# Release time of strips and discs in epitaxial lift-off

## Problem

An AlSb release layer lies below an antimonide film and is etched from its edge by dilute acid. Two films are to be freed: a long strip of half-width $R$, attacked from both long edges, and a disc of radius $R$, attacked from its rim. Both have $R$ = 500 µm. The acid at the edge is held at 1000 mol/m³ of reactant.

The model layer has these assumed parameters:

| Quantity | Assumed value |
|---|---|
| reactant molecules used per formula unit, $n$ | 3 |
| formula units per volume, $N$ | 1.7 × 10²² cm⁻³ |
| diffusivity of the reactant in the etched gap, $D$ | 2000 µm²/s |
| surface rate constant, $k$ | 20 µm/s |

Find (a) the release time of the strip, (b) that of the disc, and (c) the place where the disc's etch front is slowest, with its speed there.

## Solution, as comments in the margin

**What $k$ means.** The front consumes $k c_s$ reactant molecules per area and time, where $c_s$ is the concentration at the front. Removing one formula unit takes $n$ molecules, so the front moves at

$$v=\frac{k c_s}{nN}.$$

Here $C$ and $c_s$ count molecules per volume, as $N$ does. The edge value is therefore $C=N_A c_m$, with $c_m$ the molar concentration. This gives $C$ = 6.02 × 10²⁰ cm⁻³ and $nN/C$ = 84.7, a pure number.

**What is assumed about the gap.** Film and substrate are inert, and the gap keeps the layer's thickness $h$. The front is vertical, the concentration is uniform across $h$, and the reactant moves by diffusion alone. At each front position the profile is taken as steady.

**How much reactant the gap stores.** With $c\le C$, an opened volume $V$ holds at most $CV$ molecules, while opening it consumed $nNV$. The stored amount is thus at most 1.18 % of the amount consumed.

**Strip: two resistances in series.** Let the front be a distance $x$ from its edge. The flux is the same at every point of the gap, so

$$\frac{D(C-c_s)}{x}=k c_s \quad\Rightarrow\quad k c_s=\frac{C}{1/k+x/D}.$$

The thickness $h$ multiplies both supply and consumption, and cancels. The two fronts meet at $x=R$, so integrating $dt=dx/v$ gives

$$t_\text{strip}=\frac{nN}{C}\int_0^R\left(\frac1k+\frac xD\right)dx=\frac{nN}{C}\left(\frac Rk+\frac{R^2}{2D}\right).$$

**Disc: the flow is conserved, not the flux.** Let the front be at radius $r$, and let $\rho$ run from $r$ to $R$. The inward flow through each cylinder is the same:

$$2\pi\rho h\,D\frac{dc}{d\rho}=2\pi r h\,k c_s.$$

Dividing by $2\pi\rho hD$ and integrating from $r$ to $R$ gives

$$C-c_s=\frac{k c_s r}{D}\ln\frac Rr \quad\Rightarrow\quad k c_s=\frac{C}{1/k+(r/D)\ln(R/r)}.$$

**Where the 4 comes from.** The front moves inwards, so $dt=-dr/v$. Integration by parts gives $\int_0^R r\ln(R/r)\,dr=R^2/4$, and hence

$$t_\text{disc}=\frac{nN}{C}\left(\frac Rk+\frac{R^2}{4D}\right).$$

**Why the disc does not simply take half the time.** The disc has edge length $2/R$ per area, the strip $1/R$. This factor of two appears in the diffusion term. The reaction term is unchanged, because each part of either front must travel the distance $R$, and without diffusion resistance it does so at speed $kC/(nN)$.

**(a) Strip, with units.** The terms are

- $R/k$ = (500 µm)/(20 µm/s) = 25 s
- $R^2/(2D)$ = (500 µm)²/(2 × 2000 µm²/s) = 62.5 s

Their sum times $nN/C$ is

$t_\text{strip}$ = 84.7 × (25 s + 62.5 s) = **7410 s**, or 124 minutes.

**(b) Disc, with units.** The diffusion term is halved to 31.2 s:

$t_\text{disc}$ = 84.7 × (25 s + 31.2 s) = **4760 s**, or 79.4 minutes.

The ratio $t_\text{disc}/t_\text{strip}$ is 0.643. It lies between 1/2, the limit of pure diffusion control, and 1, the limit of pure reaction control.

**(c) The disc's front slows, then recovers.** The diffusion resistance $(r/D)\ln(R/r)$ has the derivative $[\ln(R/r)-1]/D$, which is positive for $r<R/e$ and negative for $r>R/e$. The resistance therefore peaks at $r=R/e$ = **184 µm**, with the value $R/(eD)$. The lowest speed is

$$v_\text{min}=\frac{C}{nN}\,\frac{1}{1/k+R/(eD)},$$

which is **0.0832 µm/s**. At the rim and in the limit $r\to0$ the resistance vanishes, so the front starts and ends at $kC/(nN)$ = 0.236 µm/s. The strip's resistance $x/D$ grows to the end, where its front moves at 0.0394 µm/s.

How does the speed of each front change on its way from the edge to release? The plot shows it against the distance travelled, $x$ for the strip and $R-r$ for the disc, with $R$ = 500 µm, $D$ = 2000 µm²/s, $k$ = 20 µm/s and the same $nN/C$ for both. The strip's front slows all the way, while the disc's is slowest after 316 µm and then regains its initial speed, most steeply just before release.

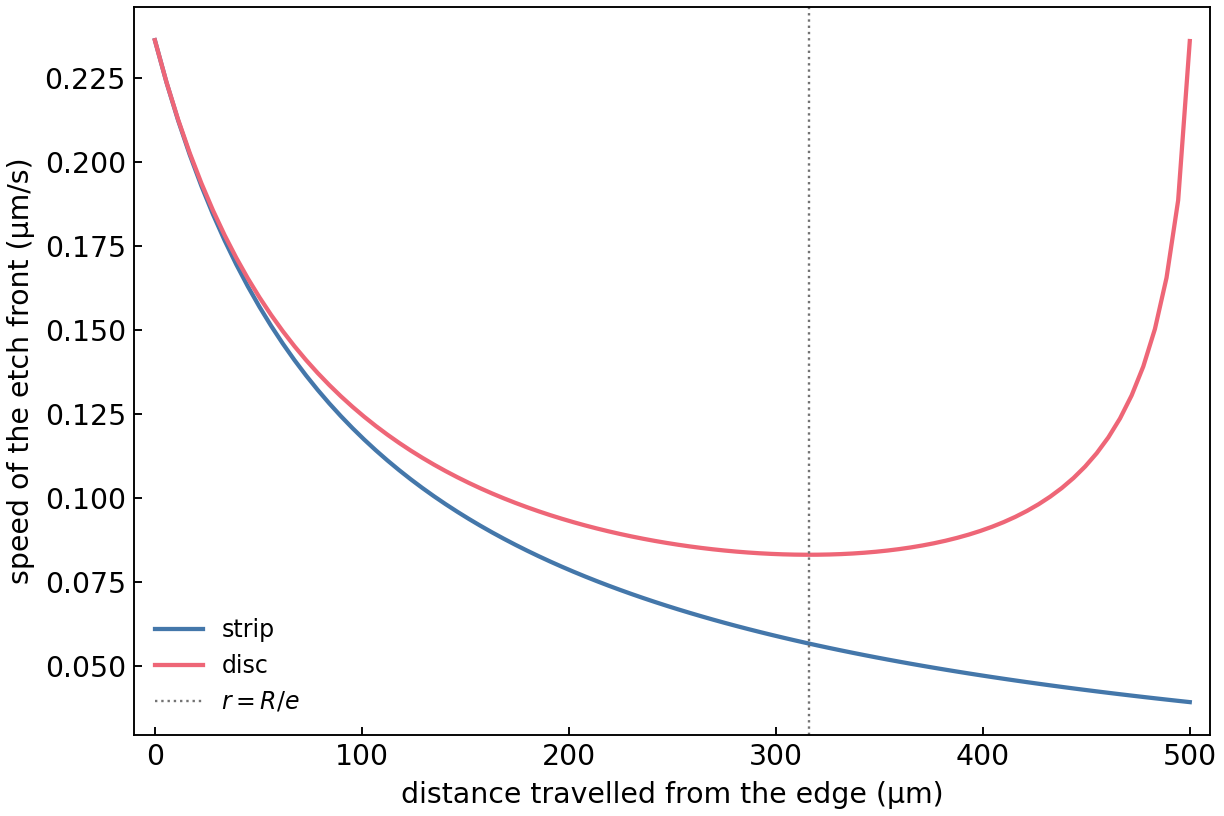

